GRATING EQUATION AND ZERO-ORDER PITCH LIMIT

A periodic structure sends an incident plane wave into a discrete set of orders. This guide derives their directions from translation symmetry and the wave equation, then finds the pitch below which every order except the zeroth is evanescent. At each line marked PREDICT, write down your answer before you read on.

PREMISES AND CONVENTIONS

1. Geometry. The z axis is normal to the grating and points from the incident side into the substrate. The grating occupies 0 < z < h. Its permittivity repeats along x with period p and does not depend on y.

2. Outer media. The half-space z < 0 has refractive index n_in, and the half-space z > h has index n_sub. Both are homogeneous, isotropic, lossless and nonmagnetic, with real positive indices. The letter n stands for either one, and n_max for the larger of the two.

3. Light. All fields vary in time as exp(−iωt). The vacuum wavelength is λ, and k₀ = 2π/λ. The materials respond linearly.

4. Planar mount. The incident wave vector lies in the xz plane at an angle θ to the normal, with −π/2 < θ < π/2. The angle is positive when the x component of the wave vector is positive. That component is α₀ = k₀ n_in sin θ.

5. Scattered field. It is bounded and outgoing: it contains no wave travelling toward the grating and no part growing away from it. For the given incident wave, Maxwell's equations with this condition are assumed to have one solution.

STEP 1. WHAT A SHIFT BY ONE PERIOD DOES

The incident field depends on x through exp(iα₀x). A shift by p therefore multiplies it by a phase factor:

E_inc(x + p, z) = exp(iα₀p) E_inc(x, z).

PREDICT: Does the total field, including the complicated part inside the grating, acquire the same factor?

It does. Let E(x, z) be the total field and construct a second field,

E′(x, z) = exp(−iα₀p) E(x + p, z).

The permittivity is unchanged by the shift, so E′ satisfies the same Maxwell equations as E. Its incident part is exp(−iα₀p) E_inc(x + p, z) = E_inc(x, z), the original incident wave. The shift also leaves the scattered part bounded and outgoing. By premise 5 the two solutions coincide, E′ = E, and so

E(x + p, z) = exp(iα₀p) E(x, z).     (1)

The same argument works for a shift of any length along y. Neither the structure nor the incident wave changes under it, so the total field does not depend on y.

STEP 2. FROM A PHASE FACTOR TO DISCRETE ORDERS

PREDICT: Equation (1) says that E is periodic up to a phase. What can you multiply E by to make it truly periodic?

Multiply by exp(−iα₀x). Under x → x + p this factor contributes exp(−iα₀p), which cancels the phase in (1). The product exp(−iα₀x) E(x, z) thus has period p and can be expanded in a Fourier series with terms exp(2πimx/p), where m is any integer. Moving the factor back gives

E(x, z) = Σₘ Eₘ(z) exp(iαₘx),     (2)

αₘ = α₀ + 2πm/p.     (3)

The coefficients are

Eₘ(z) = (1/p) ∫₀ᵖ E(x, z) exp(−iαₘx) dx.     (4)

This follows because the product of exp(iαₗx) and exp(−iαₘx) is exp[2πi(l − m)x/p]. Its integral over one period is p for l = m and zero for l ≠ m.

Each integer m labels one diffraction order. The grating can change the x component of the wave vector by integer multiples of 2π/p.

STEP 3. HOW EACH ORDER VARIES WITH HEIGHT

In either outer medium, Maxwell's equations reduce to the Helmholtz equation for every Cartesian component of E:

∂²E/∂x² + ∂²E/∂z² + n²k₀²E = 0.     (5)

Multiply (5) by exp(−iαₘx)/p and integrate over one period. In the first term, integrate by parts twice. The boundary terms cancel because E exp(−iαₘx) and (∂E/∂x) exp(−iαₘx) both have period p. Each integration by parts moves one derivative onto the exponential and supplies a factor iαₘ, so the first term becomes −αₘ²Eₘ. The result is

d²Eₘ/dz² + (n²k₀² − αₘ²) Eₘ = 0.     (6)

PREDICT: Equation (6) has two kinds of solution, depending on the sign of the bracket. Which sign gives a wave that travels away from the grating?

Take the cases in turn.

Positive bracket, |αₘ| < nk₀. Define βₘ = √(n²k₀² − αₘ²), which is real and positive. The solutions are exp(±iβₘz). With the time factor exp(−iωt), the plus sign travels toward +z and the minus sign toward −z. The outgoing condition selects the plus sign in the substrate and the minus sign for the reflected field. Such an order is called propagating.

Negative bracket, |αₘ| > nk₀. Define κₘ = √(αₘ² − n²k₀²), which is real and positive. The solutions are exp(±κₘz). Boundedness selects the one that decays away from the grating. Such an order is called evanescent.

Zero bracket, |αₘ| = nk₀. The bounded solution is constant in z, and the wave vector lies parallel to the surface. This grazing case is the threshold between the other two.

These names describe the z dependence that an order is allowed to have. Equation (6) does not fix its amplitude, which may vanish for a particular grating profile.

STEP 4. THE GRATING EQUATION

A propagating order has wave vector components αₘ along x and ±βₘ along z. By the definition of βₘ, the length of this vector is √(αₘ² + βₘ²) = nk₀.

Let θₘ be the angle between the wave vector and the normal, with the normal drawn into the medium where the order travels. Count θₘ positive when αₘ is positive. This convention holds for reflected and transmitted orders alike.

PREDICT: What is sin θₘ in terms of αₘ?

It is the x component divided by the length, sin θₘ = αₘ/(nk₀). Insert (3) and α₀ = k₀ n_in sin θ, then multiply by n:

n sin θₘ = n_in sin θ + (2π/p)/k₀ · m.

Since k₀ = 2π/λ, the ratio (2π/p)/k₀ equals λ/p. The grating equation is therefore

n sin θₘ = n_in sin θ + mλ/p.     (7)

Use n = n_in for reflected orders and n = n_sub for transmitted orders.

Setting m = 0 tests the sign convention. In reflection, (7) gives θ₀ = θ, the law of reflection. In transmission, it gives n_sub sin θ₀ = n_in sin θ, which is Snell's law.

The permittivity inside the grating entered this derivation through its period. The line width, line height and resist index do not appear in (7).

STEP 5. WHEN IS EVERY NONZERO ORDER EVANESCENT?

Write σ = n_in sin θ, s = |σ| and q = λ/p. Dividing the criterion of Step 3 by k₀ shows that order m is evanescent in a medium of index n when

|σ + mq| > n.     (8)

This must hold for every m ≠ 0 in both outer media. A number that exceeds n_max also exceeds the smaller index, so it is enough, and also necessary, to require (8) with n = n_max.

PREDICT: As the pitch grows from a very small value, which order is the first to reach the threshold?

It is the first order whose sign is opposite to that of σ, because there the grating term and the incident term partly cancel. At normal incidence σ = 0, and the orders m = +1 and m = −1 reach the threshold together.

Necessity. For this first order, (8) reads |q − s| > n_max. That leaves two possibilities:

(a) q − s > n_max;
(b) s − q > n_max.

Possibility (b) cannot occur. Since |sin θ| < 1, we have s < n_in ≤ n_max, and subtracting the positive number q makes the left side smaller still. Hence (a) must hold, which means q > n_max + s.

Sufficiency. Suppose q > n_max + s. For any m ≠ 0, the triangle inequality gives

|σ + mq| ≥ |m|q − s ≥ q − s > n_max.

Every nonzero order then satisfies (8) in both media.

Replace q by λ/p and s by n_in |sin θ|, then solve for the pitch. Every nonzero order is evanescent in both outer media if and only if

p < λ / (n_max + n_in |sin θ|).     (9)

PREDICT: Does (9) also guarantee that the zeroth order propagates on both sides?

It guarantees nothing about m = 0, which has to be examined separately. The reflected zeroth order propagates because s < n_in. The transmitted zeroth order propagates when n_in |sin θ| < n_sub. If n_in |sin θ| > n_sub, it is evanescent. When both (9) and n_in |sin θ| < n_sub hold, the propagating orders are the specular reflection and the directly transmitted wave.

At normal incidence (9) becomes p < λ/n_max. Tilting the incident beam enlarges the denominator and so lowers the pitch limit.

NUMERICAL ILLUSTRATION

Light with a vacuum wavelength of 633 nm falls from vacuum at normal incidence on a resist grating with a pitch of 600 nm. The fused silica substrate is modelled as a lossless half-space with an assumed index of 1.46. Here n_in = 1, sin θ = 0 and n_max = n_sub.

PREDICT: The pitch is smaller than the wavelength. Is this a zero-order grating?

Start with the ratio that sets the spacing of the orders:

λ/p = 1.055.

Reflected side. The ratio exceeds 1, so (8) holds for m = ±1 and for all higher orders. The specular beam is the one propagating reflected order. The first orders decay into the vacuum as exp(−κ₁|z|), with κ₁ = k₀√((λ/p)² − 1). Their amplitude falls by a factor e over a distance 1/κ₁ = 300 nm.

Substrate side. The ratio is smaller than the substrate index, so the orders m = ±1 propagate. From (7),

sin θ±₁ = ±λ/(n_sub p) = ±0.723,

which gives angles of ±46.3 degrees inside the substrate. For m = ±2 the magnitude of the right side of (7) is 2λ/p = 2.11. This exceeds n_sub, so the second and all higher orders are evanescent. Three transmitted orders can propagate: m = −1, 0 and +1.

Pitch limit. Equation (9) gives

λ/n_sub = 434 nm.

The pitch of 600 nm lies above this limit, so the model grating is not a zero-order grating, although its reflection contains a single propagating order. At this wavelength and angle of incidence, the pitch would have to be below 434 nm to make the first orders evanescent in the substrate as well.

Both pitch limits fall as the incident beam is tilted, and the example pitch of 600 nm lies between them at normal incidence but above both after a small tilt, when a first reflected order propagates too. The lower curve is the limit (9), below which every nonzero order is evanescent in both media; the upper curve, λ/(1 + |sin θ|), follows from (8) with n = 1 and concerns the reflected orders alone. The wavelength is held at 633 nm and the substrate index at 1.46, with light incident from vacuum.

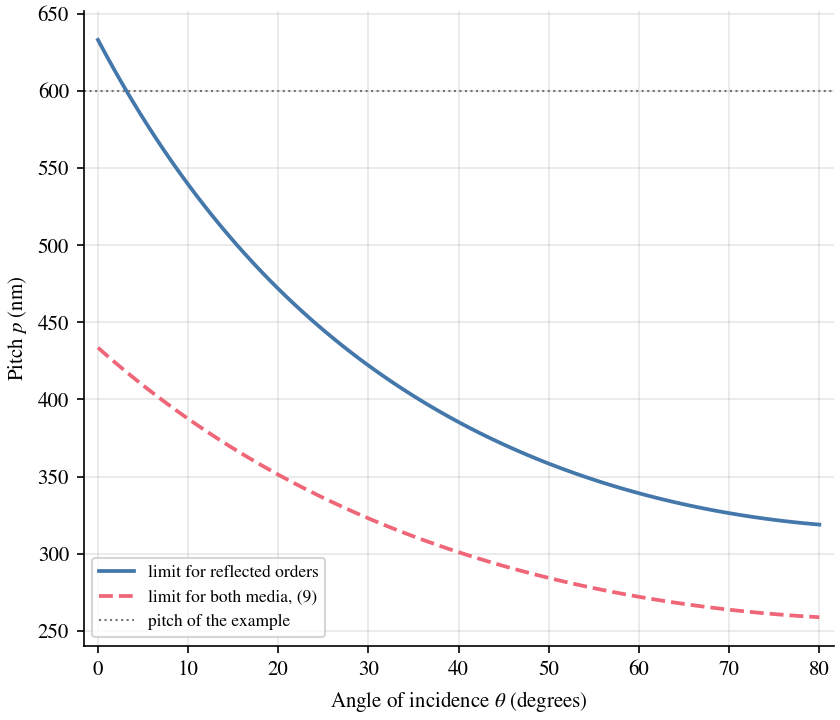

